# Three contact-attracting bosons on a line: solution key

**Question.** Three identical Li-7 bosons, all in one spin state, move in a waveguide with transverse angular frequency $\omega$. The three-dimensional scattering length $a$ is negative. Take each atom to stay in the transverse ground state, so that
$$
H=\sum_{j=1}^{3}\frac{p_j^2}{2m}-g\sum_{i<j}\delta(x_i-x_j),\qquad g>0 .
$$
(a) Find $g$ and the contact condition. (b) Solve atom-dimer scattering with three exponentials. (c) Find the trimer in the same model. (d) Compare with the general $S$-matrix and the $N$-boson energy. (e) Give numbers. [20 marks]

## (a) Coupling and contact condition [4 marks]

The three-dimensional contact interaction has strength $4\pi\hbar^2a/m$. With $\ell=\sqrt{\hbar/m\omega}$, the transverse ground-state density is $n(\rho)=e^{-\rho^2/\ell^2}/(\pi\ell^2)$, and $\int n^2\,d^2\rho=1/(2\pi\ell^2)$. First-order projection onto this state gives
$$
g=-\frac{4\pi\hbar^2a}{m}\,\frac{1}{2\pi\ell^2}=2\hbar\omega|a| .
$$

By Bose symmetry it suffices to know $\psi$ in the sector $x_1<x_2<x_3$. For neighbours with separation $r=x_{j+1}-x_j$, the relative kinetic operator is $-(\hbar^2/m)\partial_r^2$. Integrating the Schrödinger equation across $r=0$ gives a slope jump $-(mg/\hbar^2)\psi$. Symmetry makes this jump $2\,\partial_r\psi|_{0^+}$. Since $\partial_r=(\partial_{j+1}-\partial_j)/2$,
$$
(\partial_{j+1}-\partial_j+2\kappa)\psi\big|_{x_{j+1}=x_j}=0,\qquad \kappa=\frac{mg}{2\hbar^2}.
$$
For two atoms at rest as a pair, $\psi=e^{-\kappa r}$ satisfies this condition, with energy $E_2=-\hbar^2\kappa^2/m$.

## (b) The three-function model [6 marks]

In the centre-of-mass frame, let an atom approach a dimer from the left with relative velocity $v=\hbar w/m$, $w>0$. Assign the wave numbers
$$
k_p=\tfrac{2}{3}w,\qquad k_a=-\tfrac13w-i\kappa,\qquad k_b=-\tfrac13w+i\kappa .
$$
The basis consists of

- $\phi_1=e^{i(k_px_1+k_ax_2+k_bx_3)}$, atom on the left, decaying as $e^{-\kappa(x_3-x_2)}$;
- $\phi_2=e^{i(k_ax_1+k_px_2+k_bx_3)}$, decaying as $e^{-\kappa(x_3-x_1)}$;
- $\phi_3=e^{i(k_ax_1+k_bx_2+k_px_3)}$, atom on the right, decaying as $e^{-\kappa(x_2-x_1)}$.

All three have the energy
$$
E=\frac{\hbar^2}{2m}(k_p^2+k_a^2+k_b^2)=\frac{\hbar^2w^2}{3m}-\frac{\hbar^2\kappa^2}{m}.
$$

Put $\psi=A_1\phi_1+A_2\phi_2+A_3\phi_3$. Because $i(k_b-k_a)+2\kappa=0$, $\phi_1$ satisfies the condition at $x_2=x_3$ by itself, and $\phi_3$ satisfies the one at $x_1=x_2$. The remaining functions coincide in pairs on the contact lines, which leaves two equations:
$$
\begin{aligned}
(3\kappa-iw)A_1+(\kappa+iw)A_2&=0,\\
(\kappa-iw)A_2+(3\kappa+iw)A_3&=0.
\end{aligned}
$$
Hence
$$
\tau=\frac{A_3}{A_1}=\frac{(3\kappa-iw)(\kappa-iw)}{(3\kappa+iw)(\kappa+iw)},\qquad |\tau|=1 .
$$

Here $\phi_1$ is the incoming wave and $\phi_3$ the transmitted wave, with the same relative speed and the same dimer function. The term $\phi_2$ is confined to configurations with all three atoms close together. The transmitted wave therefore carries the whole incoming flux. **The breakup probability is zero**, and so is the probability of a reflected atom-dimer wave.

## (c) The trimer [3 marks]

A bound state has no incoming term, so $A_1=0$. The two equations then have a nonzero solution in two cases.

1. $w=3i\kappa$: here $A_2=0$ and $A_3\ne0$. The wave numbers in $\phi_3$ are $(-2i\kappa,0,2i\kappa)$, so
$$
\psi=e^{-2\kappa(x_3-x_1)},\qquad E_3=-\frac{4\hbar^2\kappa^2}{m}=4E_2 .
$$
2. $w=i\kappa$: here $A_2=-A_3$. But $k_p=k_b$ makes $\phi_2=\phi_3$, so $\psi=0$ and there is no state.

In the ordered sector $\sum_{i<j}|x_{ij}|=2(x_3-x_1)$. The trimer is therefore $\exp\!\big(-\tfrac{mg}{2\hbar^2}\sum_{i<j}|x_{ij}|\big)$.

## (d) Comparison with the general statement [5 marks]

**Scattering.** For three free atoms with real $k_1>k_2>k_3$, take all six orders $P$ of the wave numbers:
$$
\psi=\sum_PA_P\,e^{i\sum_jk_{P_j}x_j},\qquad A_P=\prod_{i<j}\left(1+\frac{2i\kappa}{k_{P_j}-k_{P_i}}\right).
$$
Exchanging neighbouring wave numbers $q,p$ changes the amplitude by the factor $(p-q-2i\kappa)/(p-q+2i\kappa)$, which is what the contact condition requires. Both contact lines are thus satisfied without any new wave number: there is no diffraction.

A wave packet of order $P$ follows $x_j\simeq\hbar k_{P_j}t/m$. It lies in the sector at early times for the order $(k_1,k_2,k_3)$, and at late times for $(k_3,k_2,k_1)$. The ratio of these amplitudes is
$$
S=\prod_{i<j}s(k_i-k_j),\qquad s(k)=\frac{k+2i\kappa}{k-2i\kappa}.
$$
Since $|S|=1$, the outgoing free atoms carry the full norm, and **recombination into atom plus dimer vanishes**.

Inserting the wave numbers of part (b) gives
$$
s(k_p-k_a)\,s(k_p-k_b)=\frac{w+3i\kappa}{w-i\kappa}\cdot\frac{w+i\kappa}{w-3i\kappa}=\tau ,
$$
so the three-function result is the same product of two-body amplitudes.

**Binding.** For $N$ bosons, $\exp(-\kappa\sum_{i<j}|x_{ij}|)$ equals $\exp[-\kappa\sum_j(2j-N-1)x_j]$ in the ordered sector. Neighbouring coefficients differ by $-2\kappa$, so every contact condition holds. With $\sum_j(2j-N-1)^2=N(N^2-1)/3$,
$$
E_N=-\frac{\hbar^2\kappa^2}{6m}N(N^2-1)=-\frac{mg^2}{24\hbar^2}N(N^2-1).
$$
Setting $N=2$ and $N=3$ reproduces $E_3=4E_2$.

## (e) Numbers [2 marks]

Given are the mass 7.016 amu, $\omega/2\pi=$ 100 kHz and $v=$ 10 mm/s. The scattering length is an assumed model parameter, $|a|=$ 5 nm. Then $\ell=$ 120 nm and $1/\kappa=$ 2.88 µm.

| $N$ | Binding energy$/h$ from the wave numbers (Hz) | Binding energy$/h$ from the $N$-boson formula (Hz) |
|---|---|---|
| 2 | 174 | 174 |
| 3 | 694 | 694 |

The relative collision energy is $\hbar^2w^2/3m=h\times$ 586 Hz. It exceeds the dimer binding energy, so breakup is allowed by energy conservation. With $w/\kappa=$ 3.18, the transmission amplitude has real part −0.522 and imaginary part 0.853, and its squared modulus is 1. The breakup probability in this model is zero although the channel is open.

The squared modulus $|\tau|^2$ stays at 1 on both sides of the breakup threshold at $v=$ 5.44 mm/s, while the real part of $\tau$ falls to −1 there and then rises again. The curves show $|\tau|^2$ and the real and imaginary parts of $\tau$ against the relative velocity $v$, for Li-7 with $|a|=$ 5 nm and $\omega/2\pi=$ 100 kHz held fixed.

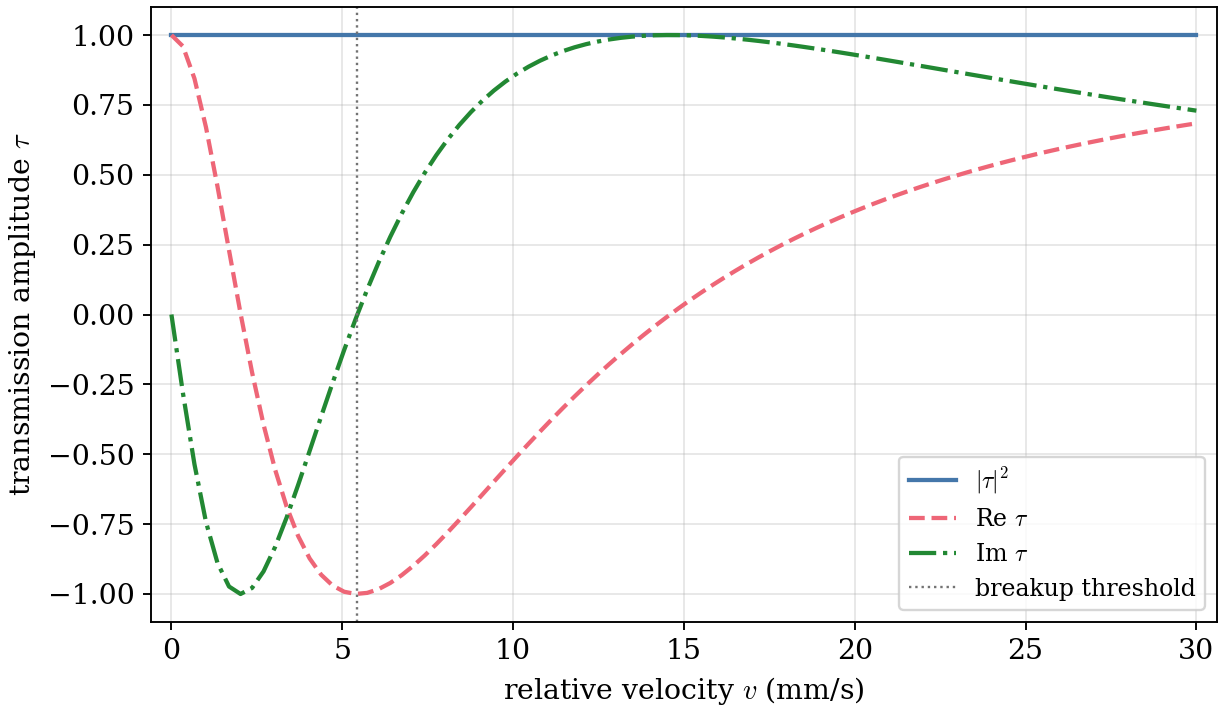

